\section*{Linear high-temperature growth of three-phonon interface conductance}

\subsection*{Premises and conventions}

I consider two solids, side 1 and side 2, bonded over a flat interface of area $A$. I want the heat conductance of one process: two phonons of side 1 merge at the interface into one phonon of side 2, together with the reverse process. Frequencies $\omega$ are angular frequencies, and $G$ is conductance per area. My premises are these.

\begin{enumerate}
\item Without the coupling, each side is a harmonic solid with a continuous, bounded phonon spectrum.
\item The coupling is cubic in the displacements and weak, so I treat it to lowest order with Fermi's golden rule.
\item Side 1 has Bose occupations at temperature $T_1$, side 2 at temperature $T_2$, and different modes are statistically independent.
\item Frequencies, mode shapes and coupling constants do not depend on temperature.
\end{enumerate}

Modes $a$ and $b$ belong to side 1 and mode $c$ to side 2. The dynamical matrix of each side is real and symmetric, so I can choose real modes. With the ladder operators of each mode I write $X_a=\hat a_a+\hat a_a^\dagger$, and likewise for $b$ and $c$. The part of the coupling that I need is
\begin{equation}
V=\sum_{\{a,b\},\,c}\Lambda_{abc}\,X_aX_bX_c ,
\label{eq:V}
\end{equation}
where $\{a,b\}$ runs over unordered pairs of different modes, so each pair is counted once. The constants $\Lambda_{abc}$ are real energies.

The same $V$ also contains products that destroy one phonon of side 1 and create another. They lead to different final states, and golden-rule rates into different final states add. I can therefore treat the merging channel by itself, and $G$ below means the contribution of this channel.

\subsection*{Step 1: forward and reverse rates}

Merging destroys one phonon in $a$ and one in $b$, and creates one in $c$. The ladder operators give the matrix element
\begin{equation}
\langle n_a-1,\,n_b-1,\,n_c+1|V|n_a,n_b,n_c\rangle
=\Lambda_{abc}\sqrt{n_an_b(n_c+1)} .
\label{eq:element}
\end{equation}
The golden rule multiplies its square by $2\pi/\hbar$ and by a delta function of the energy change $\hbar(\omega_c-\omega_a-\omega_b)$. Since $\delta(\hbar\omega)=\delta(\omega)/\hbar$, I define
\begin{equation}
W_{abc}=\frac{2\pi}{\hbar^2}\,\Lambda_{abc}^2\,
\delta(\omega_c-\omega_a-\omega_b).
\label{eq:W}
\end{equation}
The delta function is to be read inside the sum over the continuous spectrum. This $W$ contains no occupation numbers, and by premise 4 it does not depend on temperature.

From here I label the three frequencies of a process $\omega_1,\omega_2,\omega_3$, with
\begin{equation}
\omega_3=\omega_1+\omega_2 .
\label{eq:energy}
\end{equation}
Independence of the modes lets me replace each occupation number in the squared element by its thermal mean. With $n_i$ now denoting these means, the forward rate is $Wn_1n_2(1+n_3)$. For the reverse process, one phonon is destroyed on side 2 and two are created on side 1, which gives $W(1+n_1)(1+n_2)n_3$. The factor $W$ is the same because the matrix element of a Hermitian operator has the same modulus in both directions.

\subsection*{Step 2: heat flow at two temperatures}

Each merging event removes $\hbar\omega_1+\hbar\omega_2=\hbar\omega_3$ from side 1 and delivers this energy to side 2. The heat flow from side 1 to side 2 is
\begin{equation}
Q=\sum W\hbar\omega_3\left[n_1n_2(1+n_3)-(1+n_1)(1+n_2)n_3\right].
\label{eq:Q}
\end{equation}
The Bose occupation $n=1/(e^{\hbar\omega/k_BT}-1)$ satisfies $(1+n)/n=e^{\hbar\omega/k_BT}$. I use this identity for modes 1 and 2 at $T_1$, and for mode 3 at $T_2$. The ratio of the reverse rate to the forward rate is then
\begin{equation}
\frac{(1+n_1)(1+n_2)n_3}{n_1n_2(1+n_3)}
=\exp\!\left[\frac{\hbar\omega_3}{k_B}
\left(\frac1{T_1}-\frac1{T_2}\right)\right].
\label{eq:ratio}
\end{equation}
The energy condition \eqref{eq:energy} has combined the two exponents of side 1 into one. Hence
\begin{equation}
Q=\sum W\hbar\omega_3\,n_1n_2(1+n_3)
\left\{1-\exp\!\left[\frac{\hbar\omega_3}{k_B}
\left(\frac1{T_1}-\frac1{T_2}\right)\right]\right\}.
\label{eq:Qratio}
\end{equation}
Every term vanishes at $T_1=T_2$, as detailed balance requires. Every term is positive for $T_1>T_2$, so heat flows from the hotter side to the colder one.

\subsection*{Step 3: the linear conductance}

I set $T_1=T+\Delta T$ and $T_2=T$. To first order in $\Delta T$,
\begin{equation}
\frac1{T_1}-\frac1{T_2}=-\frac{\Delta T}{T^2},
\qquad
\{\cdots\}=\frac{\hbar\omega_3\,\Delta T}{k_BT^2}.
\label{eq:linear}
\end{equation}
The bracket is already of first order, so the occupations in front of it are taken at the common temperature $T$. With $G=\lim_{\Delta T\to0}Q/(A\,\Delta T)$ I obtain
\begin{equation}
G=\frac{1}{A\,k_BT^2}\sum W(\hbar\omega_3)^2\,
n_1n_2(1+n_3).
\label{eq:G}
\end{equation}
One factor $\hbar\omega_3$ is the energy carried by an event. The other comes from the response of the forward-reverse balance to the temperature difference.

\subsection*{Step 4: a symmetric form}

Let $x_i=\hbar\omega_i/k_BT$, so $x_3=x_1+x_2$. I write
\begin{equation}
n_i=\frac{e^{-x_i/2}}{2\sinh(x_i/2)},\qquad
1+n_i=\frac{e^{x_i/2}}{2\sinh(x_i/2)} .
\label{eq:sinh}
\end{equation}
In the product $n_1n_2(1+n_3)$ the exponentials combine to $e^{(x_3-x_1-x_2)/2}=1$. What remains is
\begin{equation}
n_1n_2(1+n_3)=
\frac{1}{8\sinh(x_1/2)\sinh(x_2/2)\sinh(x_3/2)} .
\label{eq:product}
\end{equation}
With the function $f(z)=z/\sinh z$, where $f(0)=1$, this equals $f(x_1/2)f(x_2/2)f(x_3/2)/(x_1x_2x_3)$. I insert it in \eqref{eq:G} and use $(\hbar\omega_3)^2/(k_BT^2)=k_Bx_3^2$:
\begin{equation}
G=\frac{k_B^2T}{A\hbar}\sum W\,
\frac{\omega_3}{\omega_1\omega_2}\;
f\!\left(\frac{x_1}{2}\right)
f\!\left(\frac{x_2}{2}\right)
f\!\left(\frac{x_3}{2}\right).
\label{eq:Gf}
\end{equation}
No approximation in $\hbar\omega/k_BT$ has entered so far.

\subsection*{Step 5: the high-temperature law with bounds}

The explicit factor $T$ in \eqref{eq:Gf} suggests the definition
\begin{equation}
B=\frac{k_B^2}{A\hbar}\sum W\,
\frac{\omega_3}{\omega_1\omega_2},
\label{eq:B}
\end{equation}
and I take this sum to be finite and nonzero. It remains to bound the three factors $f$. The series
\begin{equation}
\frac{\sinh z}{z}=\sum_{k=0}^{\infty}\frac{z^{2k}}{(2k+1)!}
\label{eq:series}
\end{equation}
has positive coefficients. So $f(z)\le1$, and $f$ decreases as $z>0$ grows.

For a lower bound I note that $(2k+1)!\ge6^k$, because each step from $k-1$ to $k$ multiplies the factorial by $2k(2k+1)\ge6$. For $z^2<6$ the series is then at most the geometric series $\sum_k(z^2/6)^k=1/(1-z^2/6)$. Thus
\begin{equation}
1-\frac{z^2}{6}\le f(z)\le1 .
\label{eq:fbound}
\end{equation}
For $z^2\ge6$ the left side is not positive while $f$ is, so the bound holds there too.

For numbers $p,q,r$ between 0 and 1, $(1-p)(1-q)(1-r)\ge1-p-q-r$. With $z=x_i/2$ this gives
\begin{equation}
1-\frac{x_1^2+x_2^2+x_3^2}{24}\le
f\!\left(\frac{x_1}{2}\right)
f\!\left(\frac{x_2}{2}\right)
f\!\left(\frac{x_3}{2}\right)\le1 .
\label{eq:fff}
\end{equation}
If one of the numbers $x_i^2/24$ exceeds 1, the left side is negative and the statement still holds.

Since $x_1^2+x_2^2\le(x_1+x_2)^2=x_3^2$, the sum of squares is at most $2x_3^2$. Let $\omega_{\max}$ be the largest $\omega_3$ that occurs. All $W$ are nonnegative, so I may sum the inequalities:
\begin{equation}
1-\frac1{12}\left(\frac{\hbar\omega_{\max}}{k_BT}\right)^2
\le\frac{G}{BT}\le1 .
\label{eq:uniform}
\end{equation}
For $k_BT\gg\hbar\omega_{\max}$ the two bounds meet, and
\begin{equation}
G\to BT=\frac{k_B^2T}{A\hbar}\sum W\,
\frac{\omega_3}{\omega_1\omega_2}.
\label{eq:law}
\end{equation}
This is the linear law. Its power follows from a count: three large occupations contribute $T^3$, and the linearised temperature difference contributes $T^{-2}$.

The approach to the law has a definite direction. When $T$ rises, every $x_i$ falls and every $f(x_i/2)$ rises. So $G/T$ increases with temperature towards $B$, and $G$ lies below the line $BT$ at finite temperature.

\subsection*{Step 6: a site model for the slope}

To put a number on $B$ I need $W$. I take $\sigma A$ bonded sites, each coupled to its own independent modes of the two sides, so the site contributions add. At one site,
\begin{equation}
V_{\rm site}=\frac{\Phi}{2}\,u^2v ,
\label{eq:site}
\end{equation}
where $u$ and $v$ are the displacements along the interface normal of the atoms on sides 1 and 2, and $\Phi$ is a third derivative of the bond energy. With atomic masses $m_1$ and $m_2$, the mode expansions are
\begin{equation}
u=\sum_a e_a\sqrt{\frac{\hbar}{2m_1\omega_a}}\,X_a,\qquad
v=\sum_c e_c\sqrt{\frac{\hbar}{2m_2\omega_c}}\,X_c .
\label{eq:uv}
\end{equation}
Completeness of the modes gives $\sum_ae_a^2=\sum_ce_c^2=1$.

The square $u^2$ contains each unordered pair $a\ne b$ twice, which cancels the factor $1/2$ in \eqref{eq:site}. Therefore
\begin{equation}
\Lambda_{abc}^2=
\frac{\Phi^2\hbar^3\,e_a^2e_b^2e_c^2}
{8m_1^2m_2\,\omega_a\omega_b\omega_c}.
\label{eq:Lambda}
\end{equation}
The merging terms with $a=b$ drop out in the limit of many modes $N$: each $e_a^2$ scales as $1/N$, so $N$ such terms with weight $e_a^4$ sum to order $1/N$.

I introduce the local densities $g_1(\omega)=\sum_ae_a^2\delta(\omega-\omega_a)$ and $g_2(\omega)=\sum_ce_c^2\delta(\omega-\omega_c)$, each with integral 1. A sum over unordered pairs is half of the double integral over $\omega_1$ and $\omega_2$. The delta function in $W$ sets the argument of $g_2$. Equations \eqref{eq:W}, \eqref{eq:B} and \eqref{eq:Lambda} give
\begin{equation}
B=\frac{\pi\sigma\Phi^2k_B^2}{8m_1^2m_2}
\iint\frac{g_1(\omega_1)g_1(\omega_2)g_2(\omega_1+\omega_2)}
{\omega_1^2\omega_2^2}\,d\omega_1d\omega_2 .
\label{eq:Bint}
\end{equation}
The factor $\omega_3$ of \eqref{eq:B} has cancelled against $1/\omega_3$ in $\Lambda^2$.

For both sides I choose Debye densities $g_j=3\omega^2/\Omega_j^3$ up to the cutoff $\Omega_j=k_B\theta_j/\hbar$, and zero above it. I require $2\theta_1\le\theta_2$, so that side 2 has a mode for every sum frequency. With $\omega_1=\Omega_1x$ and $\omega_2=\Omega_1y$, the double integral becomes
\begin{equation}
\frac{27}{\Omega_1^2\Omega_2^3}
\int_0^1\!\!\int_0^1(x+y)^2\,dx\,dy
=\frac{27}{\Omega_1^2\Omega_2^3}\cdot\frac76 ,
\label{eq:seven}
\end{equation}
and the slope is
\begin{equation}
B=\frac{63\pi}{16}\,
\frac{\sigma\Phi^2k_B^2}{m_1^2m_2\,\Omega_1^2\Omega_2^3}.
\label{eq:Bdebye}
\end{equation}

At finite temperature each term carries the factors $f$ of \eqref{eq:Gf}. With $s=\theta_1/(2T)$,
\begin{equation}
\frac{G}{BT}=\frac67\int_0^1\!\!\int_0^1
(x+y)^2f(sx)\,f(sy)\,f(sx+sy)\,dx\,dy .
\label{eq:Fdebye}
\end{equation}
The lower bound \eqref{eq:fff} can be averaged with the same weight. The integral needed is
\begin{equation}
\int_0^1\!\!\int_0^1(x+y)^2
\left[x^2+y^2+(x+y)^2\right]dx\,dy=\frac{287}{90},
\label{eq:moment}
\end{equation}
and multiplication by $6/(7\cdot24)$ yields
\begin{equation}
1-\frac{41}{360}\left(\frac{\theta_1}{T}\right)^2
\le\frac{G}{BT}\le1 .
\label{eq:sharp}
\end{equation}

\subsection*{Numerical illustration: lead on diamond}

Side 1 is a model lead layer and side 2 is diamond. The atomic masses are $m_1=207.2$ amu and $m_2=12.011$ amu. For diamond I use the Debye temperature $\theta_2=2250$ K (compiled value, R{\aa}sander 2015) as the cutoff of the local density. The other parameters are assumed: a lead-side cutoff $\theta_1=100$ K, a site density $\sigma=10$ nm$^{-2}$ and a cubic constant $\Phi=2000$ GPa. The conductances below are therefore those of the model.

The cutoffs are $\Omega_1=13.1$ ps$^{-1}$ and $\Omega_2=295$ ps$^{-1}$, which satisfy $2\Omega_1<\Omega_2$. Equation \eqref{eq:Bdebye} gives the slope $B=0.912$ W\,cm$^{-2}$\,K$^{-2}$. I evaluate \eqref{eq:Fdebye} numerically at three temperatures and list it with the lower bound from \eqref{eq:sharp}. Both $BT$ and $G$ are in W\,cm$^{-2}$\,K$^{-1}$.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $BT$ & lower bound & $G/(BT)$ & $G$ \\
\hline
100 & 91.2 & 0.8861 & 0.8949 & 81.6 \\
200 & 182 & 0.9715 & 0.9721 & 177 \\
300 & 274 & 0.9873 & 0.9875 & 270 \\
\end{tabular}
\end{center}

From 100 K to 300 K the temperature grows by a factor of 3 and the conductance by a factor of 3.31. The mean exponent $\ln(G_{\rm end}/G_{\rm start})/\ln(T_{\rm end}/T_{\rm start})$ is 1.09. It exceeds 1 because $G/T$ is still rising towards $B$.

Step 6 gives the ratio $G/(BT)$ in \eqref{eq:Fdebye} and its lower bound in \eqref{eq:sharp}, both plotted here against temperature with the lead-side cutoff fixed at $\theta_1=100$ K. The ratio rises towards the linear law $G/(BT)=1$ from below. The lower bound lies close to it at the upper end of the temperature range and falls well below it at the lower end.

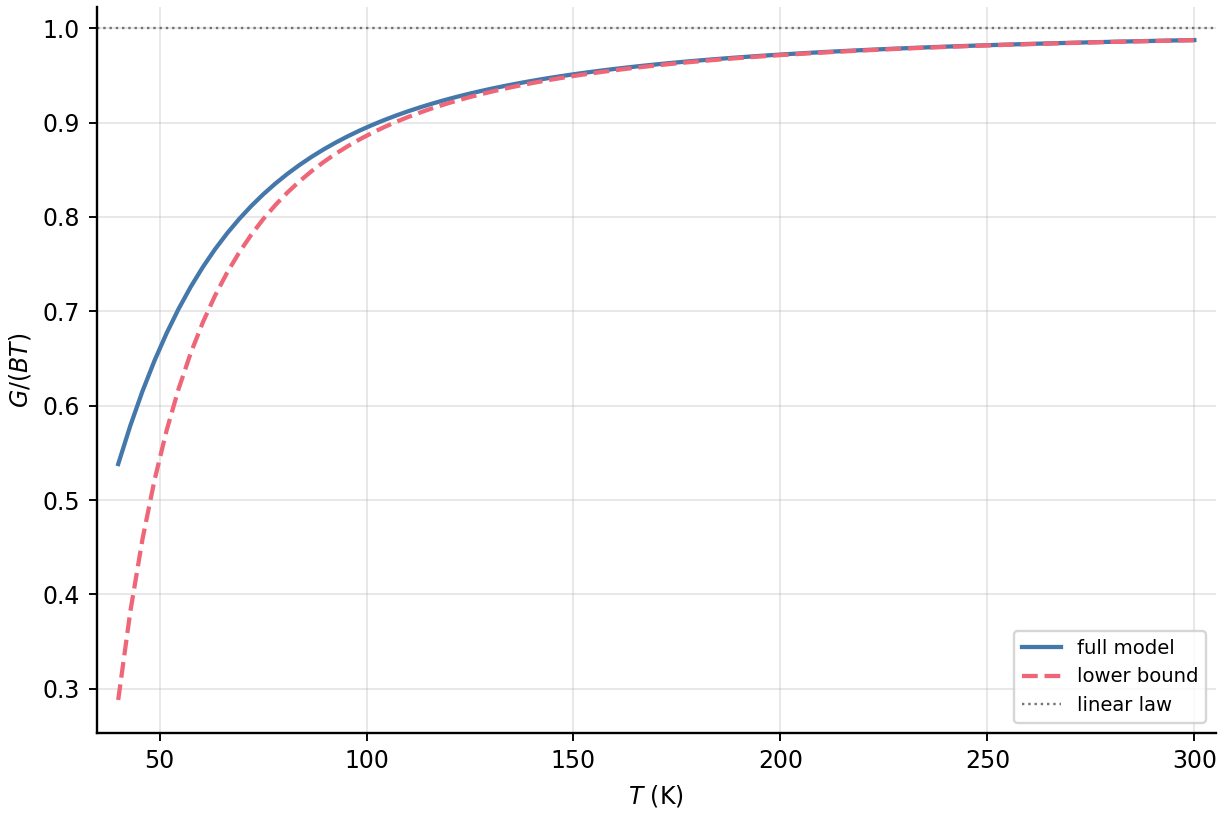

